\section{Premises and notation}

The WKB (Wentzel--Kramers--Brillouin) function built for a given potential solves a Schr\"odinger equation with a modified potential. The difference between the two potentials, divided by the local kinetic energy, is the badlands function $Q$. The integral of $|Q|$ over the phase of the wave bounds both the error of the WKB function and the probability of reflection. These results rest on the following premises.

A nonrelativistic particle of constant mass $m$ and energy $E$ moves along a coordinate $z$. Its potential energy $V(z)$ is real and twice continuously differentiable on the interval considered. The time factor is $e^{-iEt/\hbar}$, and a prime denotes $d/dz$. The stationary Schr\"odinger equation is
\begin{equation}
\psi''+\frac{p^2}{\hbar^2}\,\psi=0,\qquad p^2(z)=2m\,[E-V(z)].
\label{eq:se}
\end{equation}
A region with $E>V$ is called allowed, a region with $E<V$ is called forbidden, and a point with $E=V$ is a turning point. Unless stated otherwise we work in an allowed region and take the classical momentum $p$ positive. We define a local length and a phase,
\begin{equation}
\lambda(z)=\frac{\hbar}{p(z)},\qquad \theta(z)=\int_{z_0}^{z}\frac{d\tilde z}{\lambda(\tilde z)},
\label{eq:defs}
\end{equation}
where $z_0$ is any fixed point of the region. Thus $\lambda$ is the local de Broglie wavelength divided by $2\pi$, and the phase advances by one radian per local length $\lambda$. Equation~\eqref{eq:se} now reads $\psi''+\psi/\lambda^2=0$. The probability current of a wave function is $J=(\hbar/m)\,\mathrm{Im}(\psi^*\psi')$.

\section{The WKB function and the gradient test}

For a constant potential the solutions are the plane waves $e^{\pm i\theta}$. For a varying potential we keep this phase and allow a real, positive amplitude $A(z)$, so that the trial function is $\chi_\pm=A\,e^{\pm i\theta}$. With $\theta'=1/\lambda$ and $\theta''=-\lambda'/\lambda^2$, two differentiations give
\begin{equation}
\chi_\pm''=\left[A''\pm i\left(2\frac{A'}{\lambda}-\frac{A\lambda'}{\lambda^2}\right)-\frac{A}{\lambda^2}\right]e^{\pm i\theta}.
\end{equation}
Adding $\chi_\pm/\lambda^2$ cancels the last term in the bracket and leaves
\begin{equation}
\chi_\pm''+\frac{\chi_\pm}{\lambda^2}
=\left[\frac{A''}{A}\pm\frac{i}{\lambda}\left(2\frac{A'}{A}-\frac{\lambda'}{\lambda}\right)\right]\chi_\pm .
\label{eq:residual}
\end{equation}
The right-hand side is the amount by which the trial function misses the Schr\"odinger equation.

First let $A$ be constant. Equation~\eqref{eq:residual} then becomes
\begin{equation}
\chi_\pm''+\frac{1}{\lambda^2}\,(1\pm i\eta)\,\chi_\pm=0,\qquad \eta\equiv\lambda'.
\end{equation}
The dimensionless slope $\eta$ is the relative defect in the coefficient of the equation. Differentiating $p^2=2m(E-V)$ gives $pp'=-mV'$, so that $\eta=-\hbar p'/p^2=m\hbar V'/p^3$. The defect is small when
\begin{equation}
|\eta|=\frac{m\hbar\,|V'|}{p^3}\ll 1 .
\label{eq:gradient}
\end{equation}
We call this the gradient test. It requires $\lambda$ to change by a small fraction of itself over a distance $\lambda$, and by its derivation it measures the defect of a wave of constant amplitude.

A better amplitude removes this defect. The imaginary term in Eq.~\eqref{eq:residual} vanishes if $A'/A=\lambda'/(2\lambda)$, which integrates to $A\propto\lambda^{1/2}$. Setting the constant factor to one defines the WKB functions
\begin{equation}
\psi_\pm=\lambda^{1/2}e^{\pm i\theta}
=\sqrt{\frac{\hbar}{p}}\;\exp\!\left(\pm\frac{i}{\hbar}\int_{z_0}^{z}p\,d\tilde z\right).
\label{eq:wkb}
\end{equation}
Their currents are $J=\pm(\hbar/m)A^2/\lambda=\pm\hbar/m$, independent of position. Hence $\psi_+$ travels toward larger $z$ and $\psi_-$ toward smaller $z$, and neither loses any flux to reflection. From here on $A$ stands for $\lambda^{1/2}$.

\section{The badlands function}

With this amplitude, the remainder on the right of Eq.~\eqref{eq:residual} is $(A''/A)\psi_\pm$. We move it to the left and take out the factor $1/\lambda^2=1/A^4=p^2/\hbar^2$. The WKB functions then satisfy, with no term dropped,
\begin{equation}
\psi_\pm''+\frac{p^2}{\hbar^2}\,(1-Q)\,\psi_\pm=0,\qquad Q\equiv A^3A''.
\label{eq:wkbeq}
\end{equation}
This equation defines the badlands function $Q$ and fixes its sign. To express $Q$ through the momentum, insert $A=\hbar^{1/2}p^{-1/2}$ and use
\begin{equation}
\left(p^{-1/2}\right)''=\frac34\,p^{-5/2}\,p'^2-\frac12\,p^{-3/2}\,p''.
\end{equation}
Multiplication by $\hbar^2p^{-3/2}$ gives
\begin{equation}
Q=\hbar^2\left[\frac{3\,p'^2}{4\,p^4}-\frac{p''}{2\,p^3}\right].
\label{eq:Qp}
\end{equation}
Inserting $A=\lambda^{1/2}$ instead gives the equivalent form
\begin{equation}
Q=\frac12\,\lambda\lambda''-\frac14\,\lambda'^2 .
\label{eq:Qlam}
\end{equation}
A third form uses the potential directly. From $p'=-mV'/p$ follows $p''=-mV''/p-m^2V'^2/p^3$. In Eq.~\eqref{eq:Qp} the two terms containing $V'^2$ then combine with the coefficient $3/4+1/2=5/4$:
\begin{equation}
Q=\frac{5\,m^2\hbar^2V'^2}{4\,p^6}+\frac{m\hbar^2V''}{2\,p^4}
=\frac54\,\eta^2+\frac{m\hbar^2V''}{2\,p^4}.
\label{eq:QV}
\end{equation}
Thus $Q$ can be evaluated from $E$, $V$ and two derivatives of $V$, without solving any differential equation.

The differentiations did not use the reality of $p$. They therefore hold in a forbidden region as well, with $p=i|p|$, where the WKB functions are proportional to $|p|^{-1/2}\exp(\pm\int|p|\,dz/\hbar)$. Equation~\eqref{eq:QV} contains even powers of $p$, so $Q$ is real there too.

The meaning of $Q$ follows from writing $p^2(1-Q)=2m[E-V-(E-V)Q]$. Equation~\eqref{eq:wkbeq} is the Schr\"odinger equation at the same energy for the potential
\begin{equation}
V_{\mathrm{WKB}}=V+(E-V)\,Q .
\end{equation}
Using the WKB function amounts to changing the potential by the fraction $Q$ of the local kinetic energy. The local validity criterion is that this fraction be small:
\begin{equation}
|Q(z)|\ll 1 .
\label{eq:criterion}
\end{equation}
As a convention, we call the regions with $|Q|\ge1$ the badlands.

Equation~\eqref{eq:QV} shows how the two tests are related. Where $V''=0$, we have $Q=5\eta^2/4$, and either test implies the other. Where $V''\ne0$, the curvature term can reinforce the gradient term, cancel it, or stand alone. At the top of the parabolic barrier $V=-m\omega^2z^2/2$, crossed with energy $E>0$, the slope vanishes and $\eta=0$, whereas $Q=-(\hbar\omega)^2/(8E^2)$. For small enough $E$ this point lies in the badlands although it passes the gradient test.

\section{From the local defect to an error bound}

The criterion~\eqref{eq:criterion} compares two equations. To compare their solutions, we write the solution of Eq.~\eqref{eq:se} as the WKB amplitude times an unknown function of the phase,
\begin{equation}
\psi(z)=A(z)\,u(\theta).
\end{equation}
This is possible because $\theta$ increases monotonically with $z$ in an allowed region. Let a dot denote $d/d\theta$. Since $\theta'=1/A^2$,
\begin{equation}
\psi'=A'u+\frac{\dot u}{A},\qquad
\psi''=A''u+\frac{A'\dot u}{A^2}-\frac{A'\dot u}{A^2}+\frac{\ddot u}{A^3}.
\label{eq:chain}
\end{equation}
The two terms in $\dot u$ cancel. Substituting into $\psi''+\psi/A^4=0$ and multiplying by $A^3$ gives
\begin{equation}
\ddot u+(1+Q)\,u=0 .
\label{eq:u}
\end{equation}
In the phase coordinate, the problem is that of a wave of unit wave number meeting a dimensionless potential $-Q$. The WKB functions correspond to the free waves $u=e^{\pm i\theta}$, so every departure from them is generated by $Q$.

Consider the solution that agrees with $\psi_-$ in value and slope at a starting point $z_a$, with phase $\theta_a$. It obeys the integral equation
\begin{equation}
u(\theta)=e^{-i\theta}-\int_{\theta_a}^{\theta}\sin(\theta-t)\,Q(t)\,u(t)\,dt ,
\label{eq:volterra}
\end{equation}
in which $Q$ is regarded as a function of the phase. Indeed, the integral and its first derivative vanish at $\theta_a$, and differentiating twice returns $\ddot u+u=-Qu$. For $\theta>\theta_a$ we define the accumulated defect
\begin{equation}
I=\int_{\theta_a}^{\theta}|Q|\,dt=\frac1\hbar\int_{z_a}^{z}|Q|\,p\,d\tilde z .
\label{eq:I}
\end{equation}

We solve Eq.~\eqref{eq:volterra} by iteration. Write $u=u_0+u_1+u_2+\dots$, with $u_0=e^{-i\theta}$ and
\begin{equation}
u_{\nu+1}(\theta)=-\int_{\theta_a}^{\theta}\sin(\theta-t)\,Q(t)\,u_\nu(t)\,dt .
\end{equation}
The inequality $|u_\nu|\le I^\nu/\nu!$ holds for $\nu=0$. Suppose that it holds for some $\nu$. The sine is at most one in magnitude and $|Q|\,dt=dI$, so
\begin{equation}
|u_{\nu+1}|\le\int_0^{I}\frac{\tilde I^{\,\nu}}{\nu!}\,d\tilde I=\frac{I^{\nu+1}}{(\nu+1)!}.
\end{equation}
By induction it holds for every $\nu$. The series therefore converges whenever $I$ is finite, even if $\theta_a=-\infty$. Summing the terms with $\nu\ge1$ and using $|u_0|=1$ gives
\begin{equation}
\frac{|\psi-\psi_-|}{|\psi_-|}\le e^{I}-1 .
\label{eq:bound}
\end{equation}
Complex conjugation gives the same bound for $\psi_+$. Reversing the direction of integration gives it for $z<z_a$, with $I$ again counted positive.

The condition $I\ll1$ is thus sufficient for the WKB function to be accurate throughout an allowed interval. Since $I$ is at most the largest value of $|Q|$ times the phase accumulated, it combines the local criterion with the length of the path measured in radians.

\section{A bound on reflection}

The same integral limits the flux that can be turned back in an allowed region. For any solution $u$, define two local amplitudes
\begin{equation}
a=\tfrac12\,(u+i\dot u)\,e^{i\theta},\qquad b=\tfrac12\,(u-i\dot u)\,e^{-i\theta}.
\end{equation}
Then $u=a\,e^{-i\theta}+b\,e^{i\theta}$, that is, $\psi=a\psi_-+b\psi_+$. Differentiating the definitions and using $\ddot u+u=-Qu$ gives
\begin{equation}
\dot a=-\frac{iQ}{2}\left(a+b\,e^{2i\theta}\right),\qquad
\dot b=\frac{iQ}{2}\left(b+a\,e^{-2i\theta}\right).
\label{eq:coupled}
\end{equation}
The badlands function is therefore the coupling between the two directions of travel. On an interval where $Q=0$, both amplitudes are constant.

By Eq.~\eqref{eq:chain}, the current is $J=(\hbar/m)\,\mathrm{Im}(u^*\dot u)=(\hbar/m)(|b|^2-|a|^2)$, and it is conserved because $V$ is real. Let the particle arrive from large $z$, where the potential tends to a constant. Let the wave at the small-$z$ end be purely transmitted, so that $a=1$ and $b=0$ there. Conservation of current gives $|a|^2-|b|^2=1$ everywhere, and we may write $|a|=\cosh s$ and $|b|=\sinh s$ with $s\ge0$.

In the derivative $d|b|^2/d\theta=b^*\dot b+b\,\dot b^*$, the first term of $\dot b$ contributes nothing, because $iQ|b|^2$ is imaginary. The second term gives
\begin{equation}
\frac{d|b|^2}{d\theta}=\mathrm{Re}\left(iQ\,b^*a\,e^{-2i\theta}\right)\le|Q|\,\sinh s\,\cosh s .
\end{equation}
The left-hand side equals $2\dot s\sinh s\cosh s$. Hence $\dot s\le|Q|/2$ wherever $s>0$, and since $s$ starts from zero, $s\le I/2$. The reflection probability $R$ is the ratio $|b|^2/|a|^2=\tanh^2s$ at the large-$z$ end. With $I_{\mathrm{tot}}$ denoting the integral~\eqref{eq:I} over the whole region, assumed finite,
\begin{equation}
R\le\tanh^2\!\left(\frac{I_{\mathrm{tot}}}{2}\right).
\label{eq:R}
\end{equation}
A classical particle is not reflected in a region without a turning point, so $R$ is called the probability of quantum reflection. By Eq.~\eqref{eq:R} it cannot exceed $I_{\mathrm{tot}}^2/4$.

\section{The neighborhood of a turning point}

Let $z_t$ be a turning point, put $x=z-z_t$, and take the linear potential $V=E-Fx$ with a constant force $F=|V'|>0$. The allowed side is $x>0$, where $p^2/(2m)=Fx$. The constants $\hbar$, $m$ and $F$ define the length
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m\,|V'|}\right)^{1/3},
\label{eq:ell}
\end{equation}
in terms of which $\lambda=\ell^{3/2}x^{-1/2}$. Differentiating $\lambda$, and using Eq.~\eqref{eq:QV} with $V''=0$, we find
\begin{equation}
|\eta|=\frac12\left(\frac{\ell}{|x|}\right)^{3/2},\qquad
Q=\frac{5}{16}\left(\frac{\ell}{x}\right)^{3}.
\label{eq:turn}
\end{equation}
Both expressions hold on either side of the turning point. The gradient parameter reaches one at a distance of 0.630\,$\ell$, and the badlands extend to a distance of 0.679\,$\ell$. Both tests therefore fail within about $\ell$ of the turning point. At the point itself the WKB amplitude diverges as $|x|^{-1/4}$, while every solution of Eq.~\eqref{eq:se} stays finite because the coefficient $p^2$ is continuous.

For a carrier of charge magnitude $e$ and constant effective mass $m$ in a uniform electric field $\mathcal{E}$, the force is $F=e\mathcal{E}$. The width of the badlands then scales as $(m\mathcal{E})^{-1/3}$, so an eightfold increase of the field halves it.

On the allowed side, the defect accumulated between infinity and a point $x$ is
\begin{equation}
I=\int_x^\infty\frac{5}{16}\,\frac{\ell^3}{\tilde x^3}\,\frac{\tilde x^{1/2}}{\ell^{3/2}}\,d\tilde x
=\frac{5}{24}\left(\frac{\ell}{x}\right)^{3/2}.
\end{equation}
By Eq.~\eqref{eq:bound}, the solution that approaches a traveling WKB wave far from the turning point differs from it by at most a fraction $\delta$ for $x\ge\ell\,[5/(24\ln(1+\delta))]^{2/3}$. For a tolerance $\delta$ of 0.01, this distance is 7.60\,$\ell$.

The length $\ell$ also sets the leading divergence of $Q$ at a turning point of a curved potential with $V'(z_t)\ne0$. There $p^2$ vanishes linearly in $x$, so the first term of Eq.~\eqref{eq:QV} diverges as $|x|^{-3}$ and the second at most as $x^{-2}$. Consequently $|Q|\,|x/\ell|^3\to5/16$ as $x\to0$, with $\ell$ evaluated from the slope at $z_t$.

\section{Power laws and the potentials with vanishing $Q$}

Take $V=-C_n/z^n$ for $z>0$, with $C_n>0$ and $n>0$, at the energy $E=0$. Then $\lambda=g\,z^{n/2}$ with $g=\hbar/\sqrt{2m\,C_n}$, and Eq.~\eqref{eq:Qlam} gives
\begin{equation}
\eta=\frac n2\,g\,z^{n/2-1},\qquad
Q=\frac{n(n-4)}{16}\,g^2z^{n-2}=\frac{n-4}{4n}\,\eta^2 .
\label{eq:power}
\end{equation}

For $n=2$, both $\eta=g$ and $Q=-g^2/4$ are constant, and both local tests are passed everywhere if $g\ll1$. Equation~\eqref{eq:u} has constant coefficients, with the solutions $\exp(\pm i\theta\sqrt{1-g^2/4})$. Their phase slips against the WKB phase by $(1-\sqrt{1-g^2/4})\,\theta$, and this grows without limit because $\theta=g^{-1}\ln(z/z_0)$ does. A small local defect is therefore not sufficient for accuracy over an unlimited range of phase.

For $n=4$, Eq.~\eqref{eq:power} gives $Q=0$ at every $z$: the curvature term in Eq.~\eqref{eq:QV} cancels the gradient term. Introduce the length
\begin{equation}
\beta=\frac{\sqrt{2m\,C_4}}{\hbar}.
\label{eq:beta}
\end{equation}
Then $\lambda=z^2/\beta$ and $\theta=-\beta/z$ up to a constant, so the WKB functions are
\begin{equation}
\psi_\pm\propto z\,e^{\mp i\beta/z}.
\end{equation}
The first derivative of this expression is $(1\pm i\beta/z)\,e^{\mp i\beta/z}$, and the second is $-(\beta^2/z^3)\,e^{\mp i\beta/z}$. This confirms that $\psi_\pm''+(\beta^2/z^4)\psi_\pm=0$, which is Eq.~\eqref{eq:se} for this potential. Yet $\eta=2z/\beta$ exceeds one for $z>\beta/2$ and grows without limit. The gradient test is therefore not necessary for the WKB function to be accurate.

We can list all the cases in which $Q$ vanishes on an allowed interval. By Eq.~\eqref{eq:wkbeq}, $Q=0$ means $A''=0$, so $A=c_1+c_2z$ with constants $c_1$ and $c_2$. The kinetic energy is then
\begin{equation}
E-V=\frac{\hbar^2}{2m}\,\frac{1}{A^4}=\frac{\hbar^2}{2m\,(c_1+c_2z)^4}.
\end{equation}
For $c_2=0$ the potential is constant. For $c_2\ne0$ it is $-C_4/z^4$ at $E=0$, up to the choice of the origin, the direction of $z$ and the zero of energy. These two cases exhaust the possibilities.

\section{The inverse fourth power at positive energy}

Keep $V=-C_4/z^4$ and let $E=\hbar^2k^2/(2m)>0$, where $k$ is the wave number at large distance. The whole half-line $z>0$ is allowed, and $p^2/\hbar^2=k^2+\beta^2/z^4$. Define
\begin{equation}
z_E=\left(\frac{C_4}{E}\right)^{1/4}=\sqrt{\frac{\beta}{k}},\qquad
y=\frac{z}{z_E},\qquad \kappa=k\beta=(kz_E)^2 .
\label{eq:scales}
\end{equation}
At the distance $z_E$ the magnitude of the potential equals the incident energy. In these variables
\begin{equation}
p^2=2mE\,\frac{1+y^4}{y^4},\qquad V'=\frac{4E}{z_E\,y^5},\qquad V''=-\frac{20E}{z_E^2\,y^6}.
\end{equation}
Substitution into Eq.~\eqref{eq:gradient} gives
\begin{equation}
\eta=\frac{2y}{\sqrt{\kappa}\,(1+y^4)^{3/2}},
\label{eq:eta4}
\end{equation}
and the two terms of Eq.~\eqref{eq:QV} give
\begin{equation}
Q=\frac{5y^2}{\kappa\,(1+y^4)^3}-\frac{5y^2}{\kappa\,(1+y^4)^2}
=-\frac{5\,y^6}{\kappa\,(1+y^4)^3}.
\label{eq:Q4}
\end{equation}
Since $Q$ is negative, the potential $-Q$ in Eq.~\eqref{eq:u} is a barrier, although $V$ is attractive everywhere. The barrier vanishes as $y^6$ near the origin and as $y^{-6}$ far away. The local criterion is thus met at both ends, including the end where $V$ is steepest.

The identity $y^2/(1+y^4)=1/[2\cosh(2\ln y)]$ puts the result in the form
\begin{equation}
|Q|=\frac{5}{8\kappa\,\cosh^3(2\ln y)},\qquad |Q|_{\max}=\frac{5}{8\kappa}\quad\text{at } z=z_E .
\label{eq:peak}
\end{equation}
Badlands therefore exist for $\kappa\le5/8$. Setting $|Q|=1$ locates their edges at
\begin{equation}
z_\pm=z_E\,\exp\!\left[\pm\frac{1}{2}\operatorname{arcosh}\!\left(\left(\frac{5}{8\kappa}\right)^{1/3}\right)\right].
\label{eq:edges}
\end{equation}

The peak grows as $1/k$ when the energy is lowered, and this is consistent with $Q=0$ at $E=0$. Written in terms of $z$, Eq.~\eqref{eq:Q4} is $Q=-5k^2z^6\beta^{-4}(1+k^2z^4/\beta^2)^{-3}$, which tends to zero with $k$ at every fixed $z$. The peak moves outward as $k^{-1/2}$ while it grows, and it leaves any fixed interval in the limit.

For the accumulated defect we need $d\theta=\sqrt{\kappa}\,y^{-2}(1+y^4)^{1/2}\,dy$. Counting from the origin, where $\theta\to-\infty$, we obtain
\begin{equation}
I(z)=\frac{5}{\sqrt\kappa}\int_0^{y}\frac{\tilde y^4\,d\tilde y}{(1+\tilde y^4)^{5/2}}
\le\frac{y^5}{\sqrt\kappa}=\frac{k^2z^5}{\beta^3}.
\label{eq:Inear}
\end{equation}
The inequality follows because the denominator of the integrand is at least one. For the whole half-line, the substitution $t=\tilde y^4$ turns the integral into Euler's beta integral, which is a ratio of gamma functions:
\begin{equation}
I_{\mathrm{tot}}=\frac{5}{4\sqrt\kappa}\int_0^\infty\frac{t^{1/4}\,dt}{(1+t)^{5/2}}
=\frac{c_I}{\sqrt\kappa},\qquad
c_I=\frac{5\,\Gamma(5/4)^2}{4\,\Gamma(5/2)}.
\label{eq:Itot}
\end{equation}
The constant $c_I$ equals 0.773. The total is finite for every $E>0$, so the bounds~\eqref{eq:bound} and~\eqref{eq:R} apply. The single parameter $\kappa$ sets both the height of the peak and the total defect, and $\kappa\gg1$ guarantees that the WKB function is accurate on the whole half-line.

\section{Numerical illustration: a cold sodium atom at a silicon surface}

A sodium atom of mass 22.99 amu approaches a flat silicon surface at $z=0$. Its velocity component normal to the surface has the magnitude $v$ at large distance, so that $k=mv/\hbar$ and $E=mv^2/2$. The model has two premises. The retarded atom--surface potential $-C_4/z^4$ is taken to hold for all $z>0$. The surface absorbs every atom that reaches it, so that the wave is purely $\psi_-$ as $z\to0$.

The coefficient comes from Lifshitz theory in its retarded limit, for a ground-state atom facing a nonmagnetic dielectric half-space, without thermal photons. In this limit it depends on the static polarizability of the atom, written as $4\pi\varepsilon_0\alpha_v$ with a polarizability volume $\alpha_v$, and on the static dielectric constant $\varepsilon$ of the solid:
\begin{equation}
C_4=\frac{3\hbar c\,\alpha_v}{8\pi}\,\phi,\qquad
\phi=\frac12\int_0^1\left[(2-t^2)\,\frac{\varepsilon-w}{\varepsilon+w}+t^2\,\frac{w-1}{w+1}\right]dt .
\label{eq:C4}
\end{equation}
Here $w=\sqrt{1+(\varepsilon-1)t^2}$, $c$ is the speed of light and $\varepsilon_0$ is the vacuum permittivity. For silicon we use the compiled value $\varepsilon$ = 11.7 (Ioffe Institute), which gives $\phi$ = 0.681. For the atom we take an assumed polarizability volume of 24~\AA$^3$, so the following results are those of the model.

Equations~\eqref{eq:C4} and~\eqref{eq:beta} give $C_4$ = 0.385 eV\,nm$^4$ and $\beta$ = 651 nm. The condition $\kappa\le5/8$ for badlands to exist becomes $v\le5\hbar/(8m\beta)$, a speed of 2.65 mm/s. The table evaluates Eqs.~\eqref{eq:scales}, \eqref{eq:peak}, \eqref{eq:Itot} and~\eqref{eq:R} for one speed below this threshold and two above it.

\begin{center}
\begin{tabular}{cccccc}
\hline
$v$ (mm/s) & $\kappa$ & $z_E$ (nm) & $|Q|_{\max}$ & $I_{\mathrm{tot}}$ & upper bound on $R$ \\
\hline
1 & 0.236 & 1341 & 2.65 & 1.59 & 0.438 \\
5 & 1.18 & 600 & 0.531 & 0.712 & 0.117 \\
25 & 5.89 & 268 & 0.106 & 0.318 & 0.0249 \\
\hline
\end{tabular}
\end{center}

At 1 mm/s, Eq.~\eqref{eq:edges} places the badlands between 876 nm and 2052 nm from the surface. Closer in, at $z=\beta/2$, or 325 nm, Eq.~\eqref{eq:eta4} gives $\eta$ = 0.995, so the gradient test fails, while Eq.~\eqref{eq:Q4} gives $|Q|$ = 0.0043. The error bound settles the matter. By Eq.~\eqref{eq:Inear}, the defect accumulated up to this point is at most $\kappa^2/32$. By Eq.~\eqref{eq:bound}, the relative error of the WKB function between the surface and this point is then bounded by 0.17\,\%.

The two tests part company near the surface, where $|Q|$ falls as $z^6$ but $\eta$ only in proportion to $z$. The figure shows both, from Eqs.~\eqref{eq:Q4} and~\eqref{eq:eta4}, for the sodium atom at 1 mm/s ($\kappa$ = 0.236). The gradient parameter reaches one near $z=\beta/2$, whereas $|Q|$ exceeds one only between $z_-$ and $z_+$, around its peak of 2.65 at $z_E$ = 1341 nm.

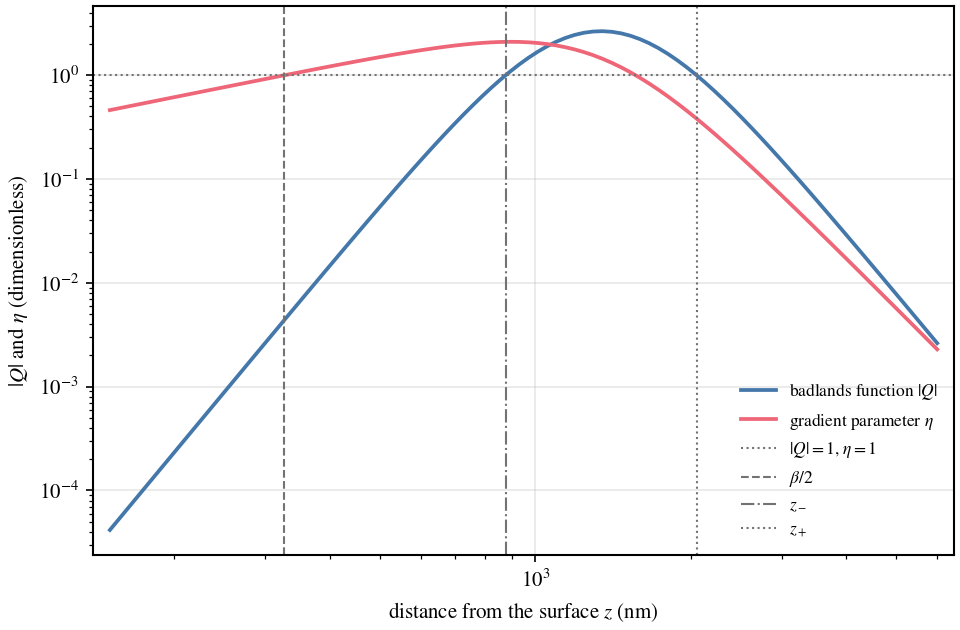

At 25 mm/s there are no badlands, and the reflection probability is bounded by 2.5\,\%. Conversely, for at least half of the atoms to be reflected, Eq.~\eqref{eq:R} requires $\tanh^2(I_{\mathrm{tot}}/2)\ge1/2$. By Eq.~\eqref{eq:Itot}, this limits $\kappa$ to at most 0.192 and the normal speed to at most 0.815 mm/s. The peak of $|Q|$ is then at least 3.25, so the model surface cannot reflect half of the incident atoms unless they cross badlands on their way to it.